\section*{Bogomolny--Zinn-Justin cancellation in the symmetric double well}

\subsection*{1. Model and premises}

Set $\hbar$, the mass and the small-oscillation frequency equal to 1, and take
\begin{equation}
H=-\frac12\frac{d^2}{dx^2}+\frac12x^2(1-\sqrt g\,x)^2,\qquad 0<g\ll1 .
\label{H}
\end{equation}
Put $q=\sqrt g\,x$; a prime means $d/dq$. The eigenvalue equation becomes
\begin{equation}
\psi''=\Bigl(\frac{W'^2}{g^2}-\frac{2E}{g}\Bigr)\psi,\qquad W=\frac{q^2}{2}-\frac{q^3}{3},\qquad W'=q(1-q).
\label{S}
\end{equation}
Since $W(1-q)=\frac16-W(q)$, the equation is invariant under $q\to1-q$. Eigenfunctions have parity $\varepsilon=\pm1$. We want the two lowest levels, $E^+$ (even) and $E^-$ (odd).

The instanton is the imaginary-time path $\dot q=W'$ from the minimum $q=0$ to the minimum $q=1$. Its action is $g^{-1}\int_0^1W'\,dq=1/(6g)$. A term carrying $e^{-n/(6g)}$ is called an $n$-instanton term.

For a formal series $f=\sum_k f_kg^k$ define the Borel transform and the Borel sum along the ray $\arg t=\theta$:
\begin{equation}
B_f(t)=\sum_{k\ge0}\frac{f_k}{k!}\,t^k,\qquad
\mathcal S_\theta f=\frac1g\int_0^{\infty e^{i\theta}}e^{-t/g}B_f(t)\,dt .
\label{borel}
\end{equation}
Let $\sigma=\pm1$ be the sign of $\theta$. The limits $\theta\to\pm0$ are the lateral sums $\mathcal S_\sigma f$. For real $f_k$ and $g>0$ they are complex conjugates. By Watson's lemma both have the asymptotic expansion $f$, so their imaginary parts are smaller than any power of $g$.

The premises follow; P2 and P3 are assumed, not proved.
\begin{itemize}
\item[P1.] For $g>0$, $H$ is self-adjoint on the real line, so $E^\pm$ are real.
\item[P2.] The series constructed below are Borel summable for small $\theta\ne0$, analytically in the index $\nu$ of Section 2 near $\nu=0$. For $\arg g=\theta$ the sums obey the same equations as the series. They give the solution of \eqref{S} that decays as $q\to-\infty$, on an interval reaching past $q=\frac12$. The limits $\theta\to\pm0$ exist, with Borel transforms of at most exponential growth.
\item[P3.] The Borel transform $B(t)$ of the ground-state perturbation series has a single singularity $t_0>0$ on its circle of convergence. Near it
\begin{equation}
B(t)=\frac{\rho}{t-t_0}+h_1(t)\ln\Bigl(1-\frac{t}{t_0}\Bigr)+h_2(t),
\label{sing}
\end{equation}
with $\rho\neq0$ and $h_1,h_2$ holomorphic. The values of $t_0$ and $\rho$ are to be derived.
\end{itemize}

\subsection*{2. Solution in the left well}

The parabolic cylinder function $D_\nu(z)$ solves $d^2D_\nu/dz^2=(z^2/4-\nu-\frac12)D_\nu$ and decays as $z\to+\infty$. Write
\begin{equation}
\psi=(u')^{-1/2}D_\nu\bigl(-u/\sqrt g\bigr),
\label{ansatz}
\end{equation}
with $u(q)$ increasing and $u\to-\infty$ as $q\to-\infty$, so that $\psi$ decays on the left. Substitution in \eqref{S} gives
\begin{equation}
\frac{u^2u'^2}{4}-g\Bigl(\nu+\frac12\Bigr)u'^2-\frac{g^2}{2}\Bigl[\frac{u'''}{u'}-\frac32\Bigl(\frac{u''}{u'}\Bigr)^2\Bigr]=W'^2-2gE .
\label{ueq}
\end{equation}
Expand $u=\sum_n g^nu_n(q)$ and $E=\mathcal E(\nu,g)=\sum_n g^n\mathcal E_n(\nu)$, and require each $u_n$ to be regular at $q=0$.

At order $g^0$, $u_0u_0'=2W'$. Hence
\begin{equation}
u_0^2=4W,\qquad u_0=\sqrt2\,q\sqrt{1-2q/3},\qquad u_0'^2=W'^2/W .
\label{u0}
\end{equation}
At order $g$,
\begin{equation}
W'(u_0u_1)'=\Bigl(\nu+\frac12\Bigr)u_0'^2-2\mathcal E_0 .
\end{equation}
At $q=0$ the left side vanishes and $u_0'^2=2$, so $\mathcal E_0=\nu+\frac12$. Then $(u_0u_1)'=(\nu+\frac12)(W'/W-2/W')$. Integrating with $u_0u_1=0$ at $q=0$,
\begin{equation}
u_0u_1=\Bigl(\nu+\frac12\Bigr)\ln\frac{2W(1-q)^2}{q^2}.
\label{u1}
\end{equation}
At order $g^n$ the equation reads $W'(u_0u_n)'=s_n(q)-2\mathcal E_{n-1}$, with $s_n$ built from lower orders. Regularity at $q=0$ fixes both $\mathcal E_{n-1}=s_n(0)/2$ and the integration constant. By induction the coefficients are real polynomials in $\nu$, and
\begin{equation}
\mathcal E(\nu,g)=\nu+\tfrac12+O(g).
\label{Enu}
\end{equation}

For $\nu=0$, $D_0(z)=e^{-z^2/4}$. Expanded in $\sqrt g$ at fixed $x$, \eqref{ansatz} is then $e^{-x^2/2}$ times a polynomial at each order. This is the Rayleigh--Schr\"odinger solution, so the perturbation series is
\begin{equation}
P(g)\equiv\mathcal E(0,g)=\sum_{k\ge0}E_kg^k .
\end{equation}
It does not depend on parity. Parity enters through the value of $\nu$.

\subsection*{3. Continuation under the barrier}

Take $\arg g=\theta$ and $0<q<1$. Then $z=u/\sqrt g$ is large, with $\arg z\simeq-\theta/2$. For $|\arg w|<\pi/2$, $D_\nu(w)$ is the Borel sum of its expansion $w^\nu e^{-w^2/4}[1+O(w^{-2})]$. The argument $-z$ lies outside this sector, so use the connection formula
\begin{equation}
D_\nu(-z)=e^{i\pi\sigma\nu}D_\nu(z)+\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{i\pi\sigma(\nu+1)/2}D_{-\nu-1}(i\sigma z).
\label{conn}
\end{equation}
The identity holds for either sign $\sigma$. Choosing $\sigma$ as the sign of $\theta$ puts both $z$ and $i\sigma z$ inside the sector. Thus the side on which the series are summed fixes the phase $e^{i\pi\sigma\nu}$.

In the second term the explicit phase cancels that of $(i\sigma z)^{-\nu-1}$. Therefore
\begin{equation}
\psi=e^{i\pi\sigma\nu}F(q)+\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,G(q),
\label{FG}
\end{equation}
where $F$ begins with $(u')^{-1/2}z^\nu e^{-z^2/4}$ and $G$ with $(u')^{-1/2}z^{-\nu-1}e^{z^2/4}$. Insert $z^2/4=W/g+u_0u_1/2+O(g)$ and use \eqref{u0} and \eqref{u1}. The powers of $u_0$ cancel:
\begin{align}
F&=\frac{g^{-\nu/2}}{\sqrt{2W'}}\Bigl(\frac{\sqrt2\,q}{1-q}\Bigr)^{\nu+1/2}e^{-W/g}\,[1+O(g)],\\
G&=\frac{g^{(\nu+1)/2}}{\sqrt{2W'}}\Bigl(\frac{\sqrt2\,q}{1-q}\Bigr)^{-\nu-1/2}e^{W/g}\,[1+O(g)].
\end{align}
The brackets are power series in $g$, independent of $\sigma$ and real for real $\nu$. At the midpoint $W=\frac1{12}$, so
\begin{equation}
\frac{F(1/2)}{G(1/2)}=\Bigl(\frac2g\Bigr)^{\nu+1/2}e^{-1/(6g)}M(\nu,g),\qquad M=1+O(g),
\label{ratio}
\end{equation}
with $M$ another such series.

\subsection*{4. Quantisation condition and instanton expansion}

By symmetry $F(1-q)$ also solves \eqref{S}, and it carries the exponential $e^{W(q)/g}$. A formal solution with this exponential is unique up to a factor independent of $q$, because each order obeys a first-order linear equation. Hence $G(q)=F(1-q)\,G(1/2)/F(1/2)$. The function \eqref{FG} then has parity $\varepsilon$ if
\begin{equation}
\frac{\sqrt{2\pi}}{\Gamma(-\nu)}=\varepsilon\,e^{i\pi\sigma\nu}\,\frac{F(1/2)}{G(1/2)} .
\end{equation}
A solution of definite parity that decays on the left also decays on the right, so this is the eigenvalue condition. Define
\begin{equation}
\xi=\frac{e^{-1/(6g)}}{\sqrt{\pi g}},\qquad L_\sigma=\ln\frac2g+i\pi\sigma .
\end{equation}
Here $L_\sigma$ is the principal value of $\ln(-2/g)$ for $g$ just above ($\sigma=+1$) or below ($\sigma=-1$) the positive axis. With \eqref{ratio} and $1/\Gamma(-\nu)=-\nu/\Gamma(1-\nu)$ the condition becomes
\begin{equation}
\nu=-\varepsilon\xi\,\Gamma(1-\nu)\,e^{\nu L_\sigma}M(\nu,g).
\label{quant}
\end{equation}
From here on $g>0$, and each series stands for its lateral sum $\mathcal S_\sigma$, as P2 allows.

For $\xi|L_\sigma|\ll1$ the implicit function theorem gives a root near $\nu=0$ as a power series in $\varepsilon\xi$. The coefficient of $(\varepsilon\xi)^n$ is a polynomial of degree $n-1$ in $L_\sigma$. Use $\Gamma(1-\nu)=1+\gamma\nu+O(\nu^2)$, with $\gamma$ Euler's constant, and $M=M_0+M_1\nu+O(\nu^2)$, with $M_0=1+O(g)$ and $M_1=O(g)$. One iteration gives
\begin{equation}
\nu=-\varepsilon\xi M_0+\xi^2M_0\bigl[M_0(L_\sigma+\gamma)+M_1\bigr]+O(\xi^3|L_\sigma|^2).
\end{equation}
Insert this in $E^\varepsilon=\mathcal S_\sigma P+\mathcal E_\nu\nu+\frac12\mathcal E_{\nu\nu}\nu^2+\dots$, where the subscripts $\nu$ denote derivatives at $\nu=0$. By \eqref{Enu}, $\mathcal E_\nu=1+O(g)$ and $\mathcal E_{\nu\nu}=O(g)$.

The odd powers of $\varepsilon\xi$ give the splitting:
\begin{equation}
\Delta E=E^--E^+=\frac{2}{\sqrt{\pi g}}\,e^{-1/(6g)}\,[1+O(g)].
\label{split}
\end{equation}
The even powers give the centre of the doublet, $\bar E=(E^++E^-)/2$:
\begin{equation}
\bar E=\mathcal S_\sigma P+\xi^2\bigl[A\,(L_\sigma+\gamma)+C\bigr]+O(\xi^4|L_\sigma|^3).
\label{mean}
\end{equation}
Here $A=M_0^2\mathcal E_\nu=1+O(g)$ and $C=M_0M_1\mathcal E_\nu+\frac12M_0^2\mathcal E_{\nu\nu}=O(g)$ are series with real coefficients. To leading order in $g$ the two-instanton term, common to both levels, is
\begin{equation}
E^{(2)}_\sigma=\frac{e^{-1/(3g)}}{\pi g}\Bigl[\ln\Bigl(-\frac2g\Bigr)+\gamma\Bigr],\qquad
\operatorname{Im}E^{(2)}_\sigma=\sigma\,\frac{e^{-1/(3g)}}{g}.
\label{two}
\end{equation}

\subsection*{5. Cancellation and large orders}

By P1 the left side of \eqref{mean} is real. The imaginary parts of the sums of $A$ and $C$ are smaller than any power of $g$, so the square bracket has imaginary part $\pi\sigma[1+O(g)]$. The imaginary part of \eqref{mean} therefore reads
\begin{equation}
\operatorname{Im}\mathcal S_\sigma P=-\sigma\,\frac{e^{-1/(3g)}}{g}\,[1+O(g)].
\label{cancel}
\end{equation}
This is the Bogomolny--Zinn-Justin cancellation. The Borel sum of the perturbation series and the two-instanton term each depend on $\sigma$. Taken on the same side, their imaginary parts cancel, leaving
\begin{equation}
\bar E=\operatorname{Re}\mathcal S_\sigma P+\xi^2\Bigl[\ln\frac2g+\gamma+O(g\ln g)\Bigr],
\label{real}
\end{equation}
which is independent of $\sigma$.

Now compute the same imaginary part from \eqref{borel} and P3. For $\sigma=+1$ the path passes above $t_0$, clockwise, and collects $-i\pi$ times the residue; for $\sigma=-1$ the sign is reversed. The logarithm has imaginary part $-\pi\sigma$ for $t>t_0$, and its integral is smaller than the pole term by a factor of order $g$. More distant parts of the path are exponentially smaller. Thus
\begin{equation}
\operatorname{Im}\mathcal S_\sigma P=-\sigma\,\frac{\pi\rho}{g}\,e^{-t_0/g}\,[1+O(g)].
\end{equation}
Comparison with \eqref{cancel} gives $t_0=\frac13$ and $\rho=1/\pi$. So $t_0/g$ is twice the instanton action.

By Darboux's theorem the nearest singularity governs the high Taylor coefficients $E_k/k!$ of $B$. The pole contributes $-\rho/t_0^{k+1}$. The logarithm adds a series in $1/k$ starting at relative order $1/k$. Hence
\begin{equation}
E_k=\hat E_k\,[1+O(1/k)],\qquad \hat E_k=-\frac{3^{k+1}}{\pi}\,k!\,.
\label{large}
\end{equation}
The perturbation series has zero radius of convergence, and its late terms are all negative.

The series $\hat P=\sum_k\hat E_kg^k$ has the Borel transform $1/[\pi(t-\frac13)]$. Its lateral sums are
\begin{equation}
\mathcal S_\sigma\hat P=-\xi^2\Bigl[\operatorname{Ei}\Bigl(\frac1{3g}\Bigr)+i\pi\sigma\Bigr],
\label{pole}
\end{equation}
where $\operatorname{Ei}(X)$ is the principal value of $\int_{-\infty}^Xe^s\,ds/s$. The imaginary part is the negative of that in \eqref{two}.

\subsection*{6. Independent check of the coefficients}

The $E_k$ can be generated without the connection formula. Put $y=1/(1-q)$ and $\psi=e^{-W/g}\,y\,b(y)$. Since $d/dq=y^2\,d/dy$, equation \eqref{S} becomes
\begin{equation}
(y-1)\frac{db}{dy}-\frac g2\,y^2\frac{d^2(y^2b)}{dy^2}=\Bigl(E-\frac12\Bigr)b .
\end{equation}
Expand $b=\sum_ng^nb_n$ with $b_0=1$ and $b_n(1)=0$ for $n\ge1$. Then $E_0=\frac12$ and, for $n\ge1$,
\begin{equation}
(y-1)\frac{db_n}{dy}=\frac{y^2}{2}\frac{d^2(y^2b_{n-1})}{dy^2}+\sum_{j=1}^nE_jb_{n-j},\qquad
E_n=-\frac12\,\frac{d^2(y^2b_{n-1})}{dy^2}\bigg|_{y=1}.
\end{equation}
The second relation is the first at $y=1$, the bottom of the left well. It makes the right side divisible by $y-1$, so $b_n$ is a polynomial of degree $2n$. The first steps give $E_1=-1$, $b_1=\frac12y^2+y-\frac32$, $E_2=-\frac92$, $E_3=-44.5$ and $E_4=-626.625$.

Define $r_k=E_k/\hat E_k$ and $R_k=kr_k-(k-1)r_{k-1}$. The second combination removes the $1/k$ term of the first. By \eqref{large} both tend to 1. The recursion gives:
\begin{center}
\begin{tabular}{ccc}
$k$ & $r_k$ & $R_k$\\
\hline
5 & 0.396 & 0.631\\
10 & 0.657 & 1.028\\
15 & 0.786 & 1.037\\
20 & 0.845 & 1.014
\end{tabular}
\end{center}

The ratio $r_k$ and the combination $R_k$ are plotted against the order $k$, together with the curve $1-c/k$, where $c=3.1$ is chosen to match $r_k$ at the last point. The ratio rises slowly and stays near this curve, consistent with the $O(1/k)$ correction in \eqref{large}. The combination $R_k$ overshoots and then falls back towards the limit 1 predicted by the cancellation, lying 1.4\% above it at the last point.

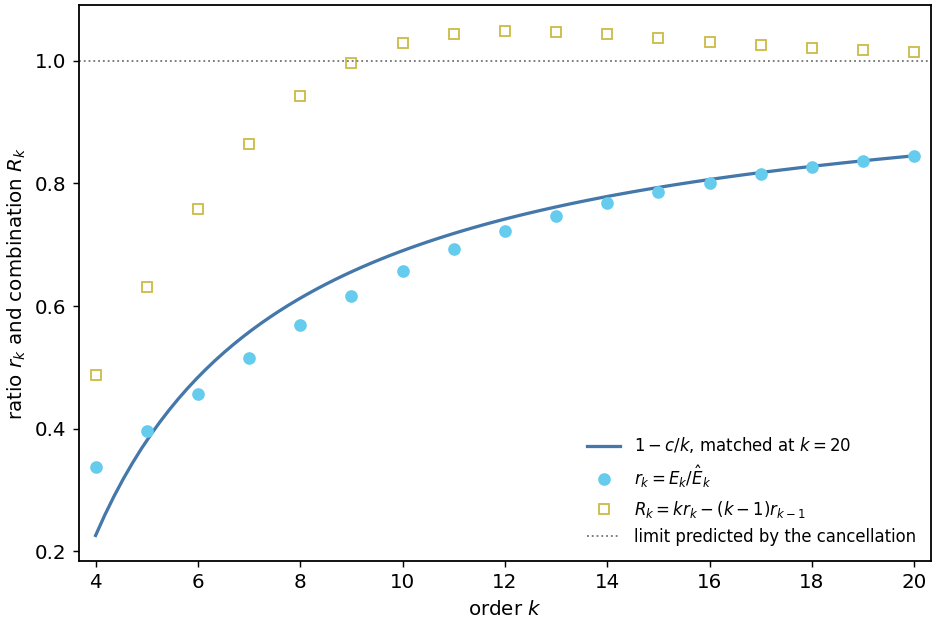

\subsection*{7. Illustration: inversion doubling of NH$_3$}

Model the molecule as a rigid H$_3$ triangle moving along its axis relative to the N atom. Let $s$ be the signed distance of N from the plane of the triangle. With $m_{\rm H}=1.008$ amu and $m_{\rm N}=14.007$ amu, the reduced mass is $\mu=3m_{\rm H}m_{\rm N}/(3m_{\rm H}+m_{\rm N})=2.49$ amu. Assume the potential
\begin{equation}
V(s)=V_b\,(1-s^2/a^2)^2,
\end{equation}
with an assumed barrier $V_b=0.25$ eV and an assumed half-separation $a=0.4$ \AA. All results below belong to this model.

The curvature at the minima gives $\omega^2=8V_b/(\mu a^2)$. Set $x=(s+a)\sqrt{\mu\omega/\hbar}$ and $q=(s+a)/(2a)$, so that $V=16V_bq^2(1-q)^2$. In units of $\hbar\omega$ the Hamiltonian is \eqref{H}, with
\begin{equation}
g=\frac{\hbar}{4\mu\omega a^2}=\frac{\hbar\omega}{32V_b}.
\end{equation}
Here $\hbar\omega=145$ meV, $g=0.0181$ and $\xi=4.24 \times 10^{-4}$. Energies are quoted below as frequencies, by multiplying by $\omega/2\pi$.

To evaluate the perturbative sum, keep $E_k$ up to $N$, the integer part of $1/(3g)$, and replace the later coefficients by $\hat E_k$. Here $N=18$. With \eqref{pole} this defines
\begin{equation}
\tilde P_\sigma=\sum_{k=0}^N(E_k-\hat E_k)\,g^k+\mathcal S_\sigma\hat P .
\end{equation}
For comparison, $E^\pm$ are obtained by diagonalising \eqref{H} in a basis of 61 sinc functions, spaced by 0.3 in $x$ and centred on the barrier.
\begin{center}
\begin{tabular}{lccc}
 & leading order & diagonalisation & ratio\\
\hline
$\Delta E$, from \eqref{split} (GHz) & 29.7 & 26.3 & 0.88\\
$\bar E-\operatorname{Re}\tilde P_\sigma$, from \eqref{real} (MHz) & 33.3 & 26.4 & 0.79
\end{tabular}
\end{center}
Equations \eqref{split} and \eqref{real} leave relative corrections of order $g$ in these ratios. The same ratios computed at $g=\frac1{30}$ and $g=\frac1{60}$ and extrapolated linearly to $g=0$ are 1.03 and 1.04.

To leading order the model's inversion doublet is thus split by 29.7 GHz. The Borel sum for its centre has the imaginary part $-\sigma\times19.8$ MHz, and the two-instanton term is $(33.3+19.8\,i\sigma)$ MHz. The imaginary parts cancel, and both levels are raised by 33.3 MHz relative to $\operatorname{Re}\mathcal S_\sigma P\mp\frac12\Delta E$.